\section{Oxygen pressure laws for volatile metal oxides}

A metal surface that has been converted to a volatile oxide can be removed as oxide vapour. Let the solid oxide be $\mathrm{MO}_a$ and let a vapour species be $(\mathrm{MO}_b)_m$, a cluster of $m$ metal atoms and $mb$ oxygen atoms. The reaction that forms it is
\begin{equation}
m\,\mathrm{MO}_a(\mathrm{s})+\frac{m(b-a)}{2}\,\mathrm{O_2}(\mathrm{g})\rightleftharpoons(\mathrm{MO}_b)_m(\mathrm{g}),
\label{eq:reaction}
\end{equation}
where a negative coefficient means that oxygen is released. The pressure law is
\begin{equation}
p_{(\mathrm{MO}_b)_m}\propto p_{\mathrm{O_2}}^{\,n},\qquad n=\frac{m(b-a)}{2},
\label{eq:law}
\end{equation}
at fixed temperature. For the trimer $(\mathrm{WO_3})_3$ over solid $\mathrm{WO_3}$, $a=b=3$ and $n=0$: its equilibrium pressure does not respond to oxygen. A model with three states shows how this zero arises.

The premises are these. The temperature $T$ is uniform. The gases are ideal, and a reservoir fixes $p_{\mathrm{O_2}}$. The solid is present as a bulk phase of fixed composition, and its free energy per formula unit, $g_s$, depends on $T$ alone. Solid, oxygen and vapour are in mutual equilibrium. Pressures are referred to $p^\circ=$ 1 × 10⁵ Pa, and $u=p_{\mathrm{O_2}}/p^\circ$.

\subsection{A cell with three states}

Consider a small cell of volume $v$ in the vapour. It is either empty (state 0), or holds one trimer $\mathrm{W_3O_9}$ (state 9), or holds one oxygen-deficient cluster $\mathrm{W_3O_8}$ (state 8). The labels count oxygen atoms. States 0 and 9 suffice to obtain the exponent zero; state 8 supplies a species with a different exponent for comparison.

The cell exchanges tungsten and oxygen with its surroundings at chemical potentials $\mu_{\mathrm W}$ and $\mu_{\mathrm O}$ per atom. Relative to the empty cell, the statistical weights are
\begin{equation}
x_9=q_9\,e^{(3\mu_{\mathrm W}+9\mu_{\mathrm O})/k_BT},\qquad
x_8=q_8\,e^{(3\mu_{\mathrm W}+8\mu_{\mathrm O})/k_BT},
\label{eq:weights}
\end{equation}
where $q_j$ is the partition function of one cluster $j$ in the cell, with energies measured from the same zero as the chemical potentials. The free motion of its centre of mass makes $q_j$ proportional to $v$.

Two equilibria fix the chemical potentials. The solid imposes
\begin{equation}
\mu_{\mathrm W}+3\mu_{\mathrm O}=g_s,
\label{eq:solid}
\end{equation}
and the oxygen gas imposes
\begin{equation}
\mu_{\mathrm O}=\frac12\left(\mu^\circ_{\mathrm{O_2}}+k_BT\ln u\right),
\label{eq:oxygen}
\end{equation}
where $\mu^\circ_{\mathrm{O_2}}$ is the chemical potential of an oxygen molecule at $p^\circ$. Eliminating $\mu_{\mathrm W}$ gives
\begin{equation}
3\mu_{\mathrm W}+9\mu_{\mathrm O}=3g_s,\qquad
3\mu_{\mathrm W}+8\mu_{\mathrm O}=3g_s-\mu_{\mathrm O}.
\label{eq:elimination}
\end{equation}
The trimer weight has lost its dependence on $\mu_{\mathrm O}$. More oxygen favours the nine oxygen atoms of the cluster by a factor $u^{9/2}$, but it lowers the chemical potential of tungsten through \eqref{eq:solid}, so that the three tungsten atoms contribute $u^{-9/2}$. The product is one.

It is convenient to collect the temperature-dependent factors in two equilibrium constants,
\begin{equation}
K_9=\frac{k_BT}{p^\circ v}\,q_9\,e^{3g_s/k_BT},\qquad
K_8=\frac{k_BT}{p^\circ v}\,q_8\,e^{(3g_s-\mu^\circ_{\mathrm{O_2}}/2)/k_BT}.
\label{eq:constants}
\end{equation}
Since $q_j\propto v$, neither constant depends on the size of the cell. The weights become
\begin{equation}
x_9=\frac{p^\circ v}{k_BT}K_9,\qquad
x_8=\frac{p^\circ v}{k_BT}K_8\,u^{-1/2},
\label{eq:x}
\end{equation}
and the normalised probabilities are
\begin{equation}
P_0=\frac{1}{1+x_9+x_8},\qquad
P_9=\frac{x_9}{1+x_9+x_8},\qquad
P_8=\frac{x_8}{1+x_9+x_8}.
\label{eq:prob}
\end{equation}
This is the closed solution of the model.

\subsection{From the cell to the vapour pressure}

In an ideal vapour the same volume may hold any number of clusters. Independence and indistinguishability give the probability of $i$ trimers and $j$ deficient clusters as
\begin{equation}
\mathcal P(i,j)=e^{-x_9-x_8}\,\frac{x_9^{\,i}}{i!}\,\frac{x_8^{\,j}}{j!}.
\label{eq:poisson}
\end{equation}
The mean number of trimers is $x_9$, so the ideal gas law gives $p_9v=x_9k_BT$, and likewise for $\mathrm{W_3O_8}$. On the other hand, $\mathcal P(1,0)/\mathcal P(0,0)=x_9$ and $\mathcal P(0,1)/\mathcal P(0,0)=x_8$. The three-state cell is therefore the ideal-gas cell restricted to those occasions on which it holds at most one cluster. The restriction changes the probabilities but leaves their ratios to the empty state intact:
\begin{equation}
p_j=\frac{k_BT}{v}\,\frac{P_j}{P_0},\qquad j=8,9.
\label{eq:odds}
\end{equation}
With \eqref{eq:x} the two partial pressures are
\begin{equation}
p_9=p^\circ K_9,\qquad p_8=p^\circ K_8\,u^{-1/2}.
\label{eq:pressures}
\end{equation}
These power laws hold at any value of $x_9+x_8$, without an expansion in small occupation.

The probability $P_9$ itself is not independent of oxygen, because state 8 competes for the cell. Differentiation of \eqref{eq:prob} gives
\begin{equation}
\frac{d\ln P_9}{d\ln u}=\frac{P_8}{2}.
\label{eq:occupancy}
\end{equation}
The pressure law thus belongs to the ratio $P_9/P_0$, in which this competition cancels.

\subsection{Numbers for the model}

Write $K_j=e^{-G_j/k_BT}$, where $G_j$ is the standard free energy for forming one cluster from the solid, with release of half an oxygen molecule for $j=8$. Take $T=$ 1200 K, a cubic cell of edge 1000 nm, and assumed values $G_9=$ 1.5 eV and $G_8=$ 2.5 eV. The numbers that follow belong to this model. The solid is assumed to remain $\mathrm{WO_3}$ throughout the listed range of oxygen pressure.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p_{\mathrm{O_2}}$ (Pa) & $p_9$ (Pa) & $p_8$ (Pa) & $P_9$ & $P_8$\\
\hline
0.0001 & 0.0502 & 0.100 & 0.301 & 0.600\\
0.01 & 0.0502 & 0.0100 & 0.654 & 0.130\\
1 & 0.0502 & 0.00100 & 0.741 & 0.0148\\
100 & 0.0502 & 1.00 × 10⁻⁴ & 0.751 & 0.00150\\
\hline
\end{tabular}
\end{center}

The trimer pressure is the same in every row. The pressure of $\mathrm{W_3O_8}$ falls tenfold for each hundredfold rise in oxygen pressure, which is the exponent $-1/2$. In the first row the local exponent of the probability $P_9$, from \eqref{eq:occupancy}, is 0.300, while that of the pressure $p_9$ is zero.

The two vapour species have equal pressures at
\begin{equation}
p^*_{\mathrm{O_2}}=p^\circ\left(\frac{K_8}{K_9}\right)^2
=p^\circ e^{-2(G_8-G_9)/k_BT},
\label{eq:crossover}
\end{equation}
which is 3.98 × 10⁻⁴ Pa here. Below this pressure $\mathrm{W_3O_8}$ has the larger partial pressure of the two, and above it the trimer has.

Partial pressures $p_9$ and $p_8$ are plotted against oxygen pressure on logarithmic axes, with $T=$ 1200 K, $G_9=$ 1.5 eV and $G_8=$ 2.5 eV held fixed. The trimer line is horizontal, while the line for $\mathrm{W_3O_8}$ falls with slope $-1/2$ and crosses it at $p^*_{\mathrm{O_2}}$.

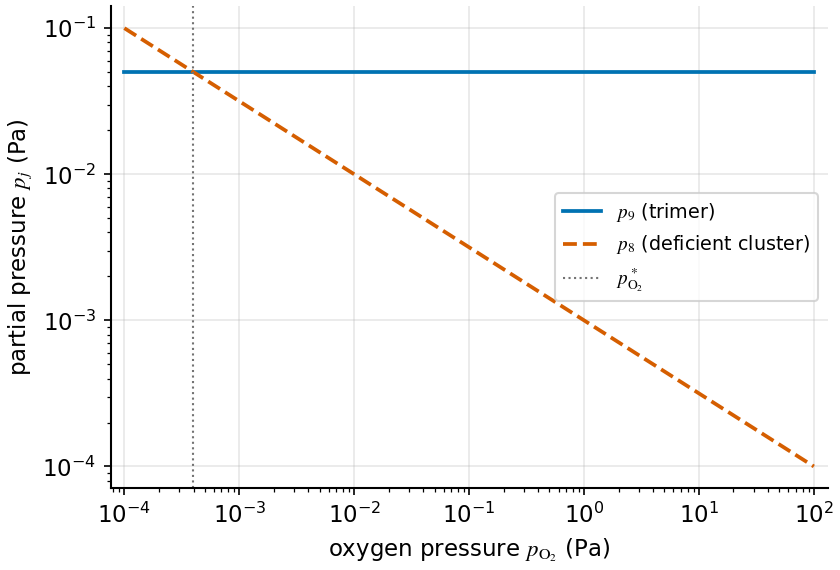

\subsection{Comparison with the general law}

The elimination that led to \eqref{eq:elimination} works for every composition. For a solid $\mathrm{MO}_a$ the condition is $\mu_{\mathrm M}+a\mu_{\mathrm O}=g_s$, and the exponent of the weight of $(\mathrm{MO}_b)_m$ contains
\begin{equation}
m\mu_{\mathrm M}+mb\,\mu_{\mathrm O}=m g_s+m(b-a)\mu_{\mathrm O}.
\label{eq:general}
\end{equation}
Inserting \eqref{eq:oxygen} produces the factor $u^{m(b-a)/2}$, and the ideal gas law turns the weight into a pressure. This proves \eqref{eq:law}. The exponent is half the number of oxygen atoms that the cluster has in excess of $m$ formula units of the solid.

The model reproduces this count. For the trimer, $m=3$ and $b=3$ give $n=0$. For $\mathrm{W_3O_8}$, $m=3$ and $b=8/3$ give $n=3(8/3-3)/2=-1/2$. The size of the cluster does not matter when $b=a$: a monomer $\mathrm{WO_3}$ and a trimer $(\mathrm{WO_3})_3$ both have exponent zero, so their pressure ratio is independent of oxygen as well. When $b\neq a$, the exponent is proportional to $m$ at fixed $a$ and $b$.

The same formula applies to ruthenium. Over solid $\mathrm{RuO_2}$, where $a=2$,
\begin{equation}
p_{\mathrm{RuO_3}}\propto p_{\mathrm{O_2}}^{1/2},\qquad
p_{\mathrm{RuO_4}}\propto p_{\mathrm{O_2}},\qquad
\frac{p_{\mathrm{RuO_4}}}{p_{\mathrm{RuO_3}}}\propto p_{\mathrm{O_2}}^{1/2}.
\label{eq:ru}
\end{equation}
A fourfold rise in oxygen pressure doubles the $\mathrm{RuO_3}$ pressure, quadruples the $\mathrm{RuO_4}$ pressure and doubles their ratio. For two species with the same $m$, the ratio has exponent $m(b_1-b_2)/2$, from which $a$ has dropped out. It follows from the gas reaction between the two species and oxygen.

\subsection{Consequence for removal by evaporation}

Let the vapour above the oxide be pumped away while the oxygen pressure is maintained. Assume that in equilibrium every arriving cluster would stick, and that the surface emits at its equilibrium rate even when the vapour is removed. Detailed balance then equates the emission rate of each species to its equilibrium arrival rate. With cluster mass $M_j$, the Maxwell distribution gives the loss of tungsten atoms per area and time as
\begin{equation}
\Phi=\Phi_9+\Phi_8,\qquad
\Phi_j=\frac{3p_j}{\sqrt{2\pi M_jk_BT}},
\label{eq:flux}
\end{equation}
where the factor 3 counts the tungsten atoms in a cluster. Since $\Phi_9\propto u^0$ and $\Phi_8\propto u^{-1/2}$,
\begin{equation}
\frac{d\ln\Phi}{d\ln u}=-\frac12\,\frac{\Phi_8}{\Phi_9+\Phi_8}.
\label{eq:apparent}
\end{equation}
The measured order of such a removal step would be the flux-weighted mean of the exponents 0 and $-1/2$. With atomic masses of 183.84 amu for W and 15.999 amu for O, the model gives $\Phi=$ 4.43 × 10¹⁶ cm$^{-2}$\,s$^{-1}$ at 1 Pa of oxygen, with local order −0.00990. At 0.0001 Pa the values are 1.31 × 10¹⁷ cm$^{-2}$\,s$^{-1}$ and −0.334. An order between the two limits therefore signals a mixture of species in this model, whereas each species keeps its own exponent.

\subsection{When the solid changes composition}

The zero rests on the premise that the solid contains three oxygen atoms per tungsten atom. To see what replaces it, give each tungsten atom of the solid three oxygen sites, each of which may be vacant independently of the others. Let a vacant site have weight $y$ relative to a filled one. Emptying a site returns one oxygen atom to the reservoir, so $y\propto e^{-\mu_{\mathrm O}/k_BT}\propto u^{-1/2}$. The sum over the three sites is $(1+y)^3$, and \eqref{eq:solid} becomes
\begin{equation}
\mu_{\mathrm W}+3\mu_{\mathrm O}=g_s-3k_BT\ln(1+y),
\label{eq:vacancy}
\end{equation}
where $g_s$ now refers to the solid without vacancies. The mean composition is $\mathrm{WO}_{3-\delta}$ with $\delta=3y/(1+y)$. The trimer contains three formula units, so $p_9\propto(1+y)^{-9}$ and
\begin{equation}
\frac{d\ln p_9}{d\ln u}=\frac92\,\frac{y}{1+y}=\frac{3\delta}{2}.
\label{eq:delta}
\end{equation}
For an assumed deficiency $\delta=$ 0.02 the local exponent is 0.030 instead of zero.

This agrees with a general statement. At fixed temperature and fixed pressure on the solid, the Gibbs--Duhem relation for a solid of actual composition $\mathrm{MO}_{a'}$ reads $d\mu_{\mathrm M}+a'd\mu_{\mathrm O}=0$. Hence the local exponent is $m(b-a')/2$. Setting $m=3$, $b=3$ and $a'=3-\delta$ returns \eqref{eq:delta}. If $a'$ varies with oxygen pressure, the power law becomes a curve with this local slope; if $a'=a$ is constant, \eqref{eq:law} is recovered.

\subsection{When no reservoir fixes the oxygen pressure}

Return to the solid of fixed composition $\mathrm{WO_3}$, and place it in a closed, initially evacuated vessel at uniform temperature. Let the vapour contain $\mathrm{W_3O_9}$, $\mathrm{W_3O_8}$ and $\mathrm{O_2}$. Forming a trimer releases no oxygen, whereas forming one $\mathrm{W_3O_8}$ releases half a molecule. Conservation of oxygen therefore requires $p_{\mathrm{O_2}}=p_8/2$. Combined with \eqref{eq:pressures}, this gives $2u=K_8u^{-1/2}$, or
\begin{equation}
p_{\mathrm{O_2}}=p^\circ\left(\frac{K_8}{2}\right)^{2/3}.
\label{eq:closed}
\end{equation}
The model vessel settles at $p_{\mathrm{O_2}}=$ 0.00630 Pa and $p_8=$ 0.0126 Pa, while the trimer pressure remains 0.0502 Pa. The oxygen pressure is now a result of the equilibrium rather than a free variable, and the trimer keeps the pressure it had under every reservoir in the table.